Entropy left after code-offset correction: three biased SRAM cells

1. Model and conventions

Three SRAM cells power up to W = (w₁, w₂, w₃). The bits are independent, each equal to 1 with probability p = 0.6 and to 0 with probability q = 1 − p.
Code: repetition code of length 3, C ∈ {000, 111}, drawn uniformly and independently of W.
Published offset: S = W ⊕ C, with ⊕ the bitwise sum modulo 2.
The adversary knows p, the code and S, and sees nothing else.

Correction: a later power-up gives W ⊕ e, where e marks the flipped cells. Adding S gives C ⊕ e. If at most one cell flipped, a majority vote returns C, and W = S ⊕ C.

Entropy measure: let G be the probability that the adversary's best single guess of W, made after seeing S, is right:

G = Σ_s max_w P(w, s)

The average min-entropy is H = −log₂ G, in bits. The guessing probability is averaged over s first; the logarithm comes last.

2. General statement

Take n independent bits, each with m = max(p, 1 − p) and min-entropy h = −log₂ m. Take a linear [n, k] code, which has 2^k codewords.

- P(w, s) = 2^(−k) P(w) if w ⊕ s is a codeword, otherwise 0.
- P(w) ≤ m^n for every w.
- There are 2^n offsets s, so G ≤ 2^n · 2^(−k) · m^n.

Taking −log₂:

H ≥ k − n(1 − h)

For a repetition code of length r, n = r and k = 1, so the guarantee is 1 − r(1 − h). For p ≠ 1/2 it reaches zero at r = 1/(1 − h) and is negative beyond. Since H ≥ 0 by definition, a guarantee at or below zero says nothing.

3. Exact solution for three cells

Given S = s, W is either s or its complement. The eight words therefore form four pairs, and S reveals the pair and nothing more about W: both offsets belonging to a pair are equally likely for either of its words.

Let 1/2 < p < 1. The heavier word of each pair is the more probable one.

Pair {000, 111}
- probability of the pair: p³ + q³ = 0.280
- best guess: 111, with joint probability p³ = 0.216
- chance of being right, given this pair: 0.771

Pairs {001, 110}, {010, 101}, {100, 011}
- probability of each pair: p²q + pq² = pq = 0.240
- best guess: the word with two ones, with joint probability p²q = 0.144
- chance of being right, given such a pair: p = 0.6

Sum over the four pairs:

G = p³ + 3p²q = p²(3 − 2p) = 0.648

H = −log₂[p²(3 − 2p)] = 0.626 bit

Given S, W and C determine each other. The same H is therefore the average min-entropy of the one-bit secret carried by C.

4. Comparison with the guarantee

h = −log₂ p = 0.737 bit per cell
Guarantee: 1 − 3(1 − h) = 0.211 bit
Exact: H = 0.626 bit

The guarantee replaces all four best joint probabilities by the largest, p³. It thus uses 4p³ = 0.864 in place of G = 0.648. The difference in bits is

H − [1 − 3(1 − h)] = log₂[4p/(3 − 2p)] = 0.415 bit

This is positive because 4p > 3 − 2p for p > 1/2. At p = 1/2 it is zero, and both sides equal 1 bit.

Replacing all four best joint probabilities by p³ opens a gap that widens with p, as the plot of the exact H and the guarantee against p shows for three cells. The curves start together at 1 bit. The guarantee crosses zero at p = 0.630, while the exact entropy stays positive until p reaches 1.

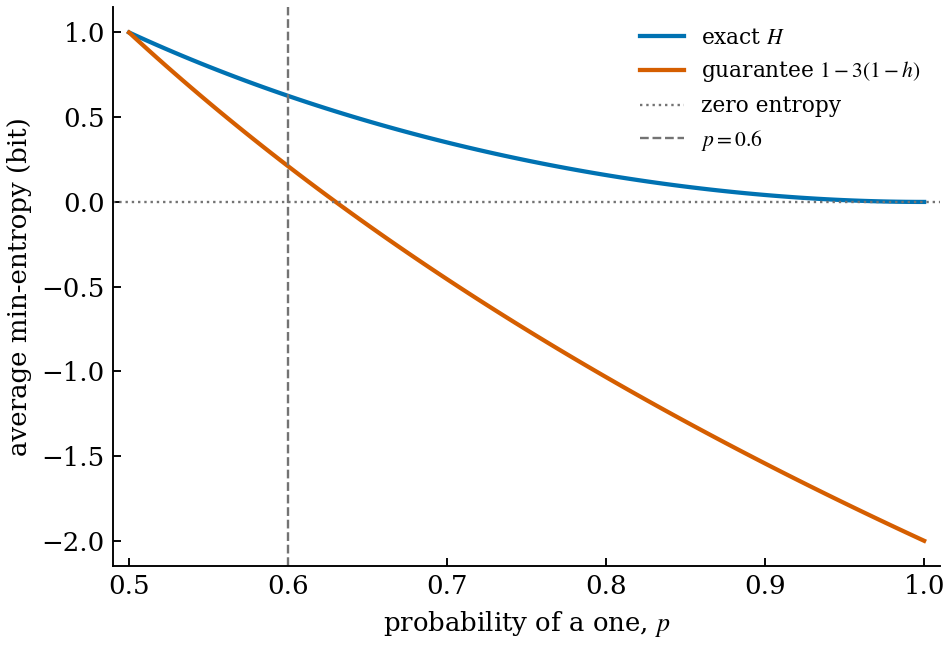

The same comparison as a loss: before publication the three cells hold 3h = 2.21 bit. The offset costs

3h − H = log₂[(3 − 2p)/p] = 1.58 bit,

while the general statement allows for n − k = 2 bits.

5. Where the guarantee vanishes

1/(1 − h) = 3.80

Length 3 lies below this value and length 5 above it. Among odd lengths, 5 is thus the first with no guarantee.

The exact entropy does not vanish there. For odd r the words again pair with their complements, and the heavier word is the better guess. Hence G is the probability that ones are in the majority:

G_r = Σ_{t=(r+1)/2}^{r} binom(r, t) p^t q^(r−t)

Length 3: guarantee 0.211 bit, exact 0.626 bit
Length 5: guarantee −0.315 bit, exact 0.551 bit

For 1/2 < p < 1 and any finite odd r, a majority of zeros has nonzero probability, so G_r < 1 and H > 0. As r → ∞ the weak law of large numbers gives G_r → 1, so H → 0.

The length 1/(1 − h) therefore marks the end of what the general bound can promise, not the end of the entropy. For three cells at p = 0.6, the guarantee is 0.211 bit and the entropy left is 0.626 bit.